# Current responsivity of a Schottky video detector with parasitics

**Statement.** A Schottky junction carries the conduction current $i=I_s(e^{v/\varphi}-1)$ with $\varphi=nkT/q$, where $n$ is the ideality factor, $q>0$ the elementary charge and $v$ the forward junction voltage. A capacitance $C_j$ lies across the junction, and a resistance $R_s$ is in series with both. At the bias point $(V_0,I_0)$ the junction resistance is $R_j=1/i'(V_0)$. For small absorbed power $P$ at angular frequency $\omega$, the rectified junction current $\Delta I$ obeys

$$\mathcal R=\frac{\Delta I}{P}=\frac{1}{2\varphi}\,\frac{1}{D},\qquad D=1+\frac{R_s}{R_j}+\omega^2C_j^2R_sR_j .$$

Amplitudes are peak values, phasors go with $e^{j\omega t}$, and $\theta=\omega t$. The comments below take the phrases of this statement one at a time.

## 1. "Rectified junction current": what is held fixed

$\Delta I$ is the increase of the mean junction current while the mean junction voltage stays at $V_0$. It is therefore the current of a dc source lying across $R_j$, inside the diode. The current in an outer dc circuit follows from it by current division (comment 7).

$P$ is the net power that enters the diode terminals at frequency $\omega$. It includes the heat in $R_s$. It excludes power supplied by the dc bias and power exchanged at harmonics.

## 2. The smallest model that gives the result exactly

Two modes suffice: the mean value and one tone. Let the junction voltage be $V_0+u$ with $u=V\cos\theta$, and let the conduction current be quadratic in $u$:

$$i=I_0+G\left(u+\frac{u^2}{2\varphi}\right),\qquad G=\frac1{R_j}.$$

The junction charge may be quadratic too, $Q=Q_0+C_ju+\tfrac12Ku^2$. The source at the terminals supplies whatever voltage keeps $u$ a single tone.

Since $\cos^2\theta=\tfrac12(1+\cos2\theta)$, the total current, conduction plus $dQ/dt$, is

$$i_{\rm tot}=I_0+\frac{GV^2}{4\varphi}+GV\cos\theta-\omega C_jV\sin\theta+\frac{GV^2}{4\varphi}\cos2\theta-\frac{\omega KV^2}{2}\sin2\theta .$$

The mean current has risen by

$$\Delta I=\frac{GV^2}{4\varphi}.$$

At $\omega$ the current phasor is $(G+j\omega C_j)V$, and the terminal voltage phasor is $V+R_s(G+j\omega C_j)V$. Half the real part of voltage times conjugate current gives

$$P=\frac{V^2}{2}\left[G+R_s\left(G^2+\omega^2C_j^2\right)\right]=\frac{GV^2}{2}\,D .$$

The amplitude cancels in the quotient:

$$\frac{\Delta I}{P}=\frac{1}{2\varphi D}\qquad\text{for every }V>0 .$$

In this model the formula is thus an identity, with no small-power limit. The coefficient $K$ is absent from it, because a charge term in $u^2$ yields current at $2\omega$ and none at zero frequency or at $\omega$.

## 3. "$q/(2nkT)$": where the 2 comes from

Two averages enter. The curvature term of the current is $\tfrac12i''u^2$, and the mean of $u^2$ is $V^2/2$, so the rectified current is $i''V^2/4$. The power in the junction resistance is $i'V^2/2$. The quotient is

$$\frac{i''V^2/4}{i'V^2/2}=\frac{i''}{2i'} .$$

For the exponential law, $i'=(I_0+I_s)/\varphi$ and $i''=(I_0+I_s)/\varphi^2$ at the bias point. Hence $i''/i'=1/\varphi$ at any bias, and $I_s$ drops out of the prefactor. Bias and saturation current act through the junction resistance

$$R_j=\frac{\varphi}{I_0+I_s}$$

and through the bias dependence of $C_j$.

## 4. "$1+R_s/R_j+\omega^2C_j^2R_sR_j$": a power divider

The factor $1/D$ is the fraction of $P$ that reaches $R_j$. The series resistance carries the whole terminal current, whose conduction and displacement parts are a quarter period apart. Their squares add:

$$\frac{\text{power in }R_s}{\text{power in }R_j}=\frac{R_s(G^2+\omega^2C_j^2)}{G}=\frac{R_s}{R_j}+\omega^2C_j^2R_sR_j .$$

The capacitance itself takes no mean power. It costs responsivity because its current heats $R_s$. If $R_s=0$, then $D=1$ at every frequency, and $C_j$ has no effect on the current per absorbed watt.

The same fraction can be read from the impedance $Z=R_s+1/(G+j\omega C_j)$, whose real part is

$$\operatorname{Re}Z=R_s+\frac{R_j}{1+(\omega C_jR_j)^2}.$$

The second term divided by the sum is $1/D$.

## 5. "For small power": the general statement beside the smallest model

Now let the conduction current $f(v)$ and the charge $Q(v)$ be any smooth functions with $f'(V_0)>0$. Let the response have the period of the drive, and let the mean junction voltage be held at $V_0$. A weak tone then produces

$$u=V\cos\theta+O(V^2),\qquad \langle u\rangle=0,$$

where the second-order part contains whatever harmonics the outer circuit admits. Three steps give the result.

1. The mean of $dQ/dt$ over a period is zero, since $Q$ returns to its starting value. A nonlinear capacitance therefore adds no direct current of its own.
2. The mean conduction current rises by $\tfrac12f''\langle u^2\rangle+O(V^3)=\tfrac14f''V^2+O(V^3)$. The linear term vanishes because $\langle u\rangle=0$.
3. The current phasor at $\omega$ is $(f'+j\omega Q')V+O(V^2)$, so $P=\tfrac12f'V^2D+O(V^3)$ with $R_j=1/f'$ and $C_j=Q'$ at $V_0$.

Therefore

$$\lim_{P\to0}\frac{\Delta I}{P}=\frac{f''}{2f'}\,\frac1D .$$

The quadratic model has the same $f'$, $f''$ and $Q'$ as the diode, and these three numbers fix the limit. The model's value at every amplitude is the diode's value at vanishing amplitude.

## 6. Numbers for a GaAs air-bridged diode

The diode is biased at 10 µA, the temperature is 300 K and the frequency is 600 GHz. The static dielectric constant of GaAs is 12.87 (compiled value, Rakita 2019), and it is used for the depletion layer at the signal frequency as well. The remaining parameters are assumed: ideality factor 1.2, saturation current 0.1 pA, series resistance 10 Ω, a circular anode of radius 500 nm, uniform doping of 2 × 10¹⁷ cm⁻³ and a built-in potential of 0.85 V. The results are those of this model diode.

The junction voltage at bias is $V_0=\varphi\ln(1+I_0/I_s)$, which gives 0.571 V. With full depletion and no edge field, the potential drop $\psi=V_{bi}-V_0$ sets the depletion width and the capacitance:

$$w=\sqrt{\frac{2\varepsilon\varepsilon_0\psi}{qN_d}},\qquad C_j=\frac{\varepsilon\varepsilon_0A}{w},$$

where $A$ is the anode area and $N_d$ the doping. The width is 44.5 nm.

| Quantity | Value |
|---|---|
| $\varphi=nkT/q$ | 31.0 mV |
| $R_j$ | 3100 Ω |
| $C_j$ | 2.01 fF |
| $R_s/R_j$ | 0.00322 |
| $\omega^2C_j^2R_sR_j$ | 1.78 |
| $D$ | 2.79 |
| $1/(2\varphi)$ | 16.1 A/W |
| $\mathcal R$ | 5.79 A/W |

The displacement term exceeds both other terms of $D$. For an absorbed power of 10 nW, the quadratic model gives a junction amplitude $V=\sqrt{2R_jP/D}$ of 4.72 mV and a rectified current of 57.9 nA.

The source in comment 2 also delivers power at $2\omega$, because the second-harmonic current flows through $R_s$:

$$P_2=\frac{R_sV^4}{2}\left[\left(\frac{G}{4\varphi}\right)^2+\left(\frac{\omega K}{2}\right)^2\right].$$

For the depletion layer, $K=dC_j/dv=C_j/(2\psi)$. At the amplitude just found, $P_2/P$ is 1.3 × 10⁻⁵. Since $P_2$ grows as $V^4$ and $P$ as $V^2$, counting the harmonic in the absorbed power leaves the small-power limit unchanged.

## 7. "Current": from the junction to the meter

Let the outer dc circuit have resistance $R_L$ and a fixed bias source. An increase $y$ of the direct current lowers the mean junction voltage by $(R_s+R_L)y$. To second order in $V$,

$$y=\Delta I-\frac{R_s+R_L}{R_j}\,y
\quad\Longrightarrow\quad
y=\Delta I\,\frac{R_j}{R_j+R_s+R_L}.$$

The shift of the bias point is itself of order $V^2$, so it changes $P$ at order $V^4$ and leaves this result intact.

Two limits follow. For $R_L=0$ the current per watt is $\mathcal R/(1+R_s/R_j)$, here 5.77 A/W. This is a second factor containing $R_s/R_j$: the one in $D$ divides signal power, and the one here divides direct current. For $R_L\to\infty$ the voltage change across the load has magnitude $R_Ly\to R_j\Delta I$, so the open-circuit voltage responsivity is $R_j\mathcal R$, here 1.79 × 10⁴ V/W. The series resistance enters it through $D$ and not through the dc division.

## 8. "Absorbed": the air bridge and the mismatch

Represent the air bridge by a series inductance and the pads by a capacitance across the outer terminals, both lossless. Neither takes mean power, so the power entering the outer terminals equals the power entering $R_s$ and the junction. At dc the inductance is a short and the capacitance is open. The current per absorbed watt is therefore unchanged. Any resistance of the bridge belongs in $R_s$.

What these elements do change is the impedance seen by the source. For a source of resistance $R_g$ connected to an impedance $Z$, the absorbed fraction of the available power is

$$M=\frac{4R_g\operatorname{Re}Z}{|Z+R_g|^2}.$$

For the diode of comment 6 without bridge and pads, $\operatorname{Re}Z$ is 15.6 Ω and $\operatorname{Im}Z$ is −132 Ω. With an assumed source resistance of 50 Ω, $M$ is 0.144, and the responsivity per available watt is $M\mathcal R$, or 0.834 A/W. A lossless network that presents the conjugate of $Z$ to the diode makes $M=1$ and brings the value back to $\mathcal R$.

## 9. "Small" once more: the full exponential under one tone

Keep $u=V\cos\theta$ and a constant $C_j$, but restore the exponential. With $a=V/\varphi$ and the modified Bessel functions $\mathrm I_k$,

$$e^{a\cos\theta}=\mathrm I_0(a)+2\sum_{k\ge1}\mathrm I_k(a)\cos k\theta .$$

The rectified current is $(I_0+I_s)[\mathrm I_0(a)-1]$, where the upright $\mathrm I_0(a)$ is the Bessel function and the slanted $I_0$ the bias current. The conduction current at $\omega$ has amplitude $2(I_0+I_s)\mathrm I_1(a)$. Define

$$h=\frac{4[\mathrm I_0(a)-1]}{a^2},\qquad g=\frac{2\mathrm I_1(a)}{a},\qquad r=\frac{R_s}{R_j},\qquad x=\omega^2C_j^2R_sR_j .$$

The power calculation of comment 2, with $G$ replaced by $gG$, gives

$$\frac{\Delta I}{P}=\frac1{2\varphi}\,\frac{h}{g+rg^2+x}.$$

As $a\to0$, $h=1+a^2/16+\dots$ and $g=1+a^2/8+\dots$, so

$$\frac{\Delta I/P}{\mathcal R}=1+\frac{a^2}{16}\,\frac{x-1-3r}{1+r+x}+O(a^4).$$

The first correction changes sign at $x=1+3r$. Below that point the junction's growing conductance raises the absorbed power faster than the rectified current grows. Above it, the heat from the displacement current dominates the power. That heat is proportional to $V^2$, while the rectified current rises faster than $V^2$.

The next table gives the quotient $(\Delta I/P)/\mathcal R$, with $\mathcal R$ taken at the same frequency. The absorbed power refers to 600 GHz.

| $V/\varphi$ | Absorbed power (nW) | Quadratic model | Exponential, 600 GHz | Exponential, $\omega\to0$ |
|---|---|---|---|---|
| 0.5 | 109 | 1 | 1.004 | 0.9845 |
| 1 | 452 | 1 | 1.016 | 0.9412 |
| 2 | 2100 | 1 | 1.054 | 0.8029 |

At the three amplitudes the quotient lies above 1 at the signal frequency and below 1 at low frequency. The quadratic model stays at 1 in both cases, as comment 2 requires.

## 10. Two frequencies that are easily confused

The responsivity falls to half its low-frequency value when $D$ doubles, that is when $x=1+r$:

$$\omega_h=\frac1{C_j}\sqrt{\frac{1+R_s/R_j}{R_sR_j}} .$$

The cutoff frequency built from the series resistance is $\omega_c=1/(R_sC_j)$. The two are related by

$$\frac{\omega_h}{\omega_c}=\sqrt{\frac{R_s}{R_j}\left(1+\frac{R_s}{R_j}\right)} .$$

For the model diode, $\omega_h/2\pi$ is 450 GHz and $\omega_c/2\pi$ is 7920 GHz. The signal frequency lies between them. It is far enough above the first to cost more than half of the low-frequency responsivity, although it is below the second.

## 11. "At bias": the junction resistance has a best value

In $D$ the junction resistance appears once in a denominator and once in a numerator. With $R_s$, $C_j$ and $\omega$ fixed, put $y=\omega C_jR_j$:

$$D=1+\omega C_jR_s\left(y+\frac1y\right)\ge1+2\omega C_jR_s ,$$

because $y+1/y\ge2$ for $y>0$, with equality at $y=1$. The largest current responsivity is therefore

$$\mathcal R_{\max}=\frac1{2\varphi}\,\frac1{1+2\omega C_jR_s}\qquad\text{at}\qquad R_j=\frac1{\omega C_j}.$$

With $C_j$ frozen at the value of comment 6, the best junction resistance is 132 Ω. It needs a bias current $\varphi/R_j-I_s$ of 235 µA and gives 14.0 A/W. This optimum refers to the rectified junction current per absorbed watt. The open-circuit voltage responsivity $R_j\mathcal R$ has a different dependence on bias:

$$R_j\mathcal R=\frac{1}{2\varphi}\,\frac{R_j^2}{R_j+R_s+\omega^2C_j^2R_sR_j^2}.$$

Dividing numerator and denominator by $R_j^2$ leaves $1/R_j+R_s/R_j^2+\omega^2C_j^2R_s$ below the line, which falls steadily as $R_j$ grows. At fixed $C_j$, a smaller bias current thus raises the open-circuit voltage per absorbed watt, while the current per absorbed watt peaks at $R_j=1/(\omega C_j)$.

The plot below shows $\mathcal R$ against $R_j$ at the signal frequency of 600 GHz, at a quarter of it and at four times it, with $R_s$ = 10 Ω, $C_j$ = 2.01 fF and $\varphi$ = 31.0 mV held fixed. As the frequency rises, the peak becomes lower and moves to smaller $R_j$. The curves nearly meet at the left, where $R_s/R_j$ dominates the loss, and separate at the right, where the displacement term does; the bias of comment 6 lies to the right of all three peaks.

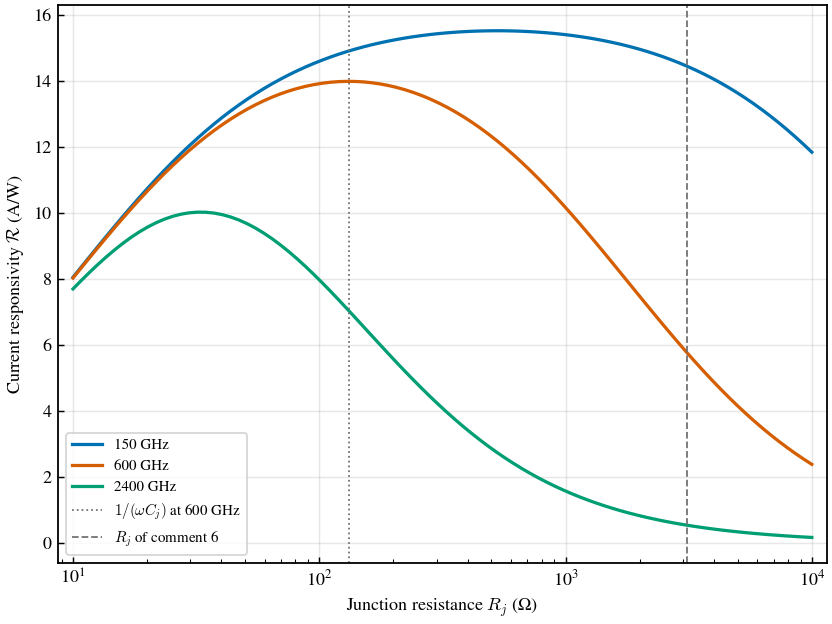

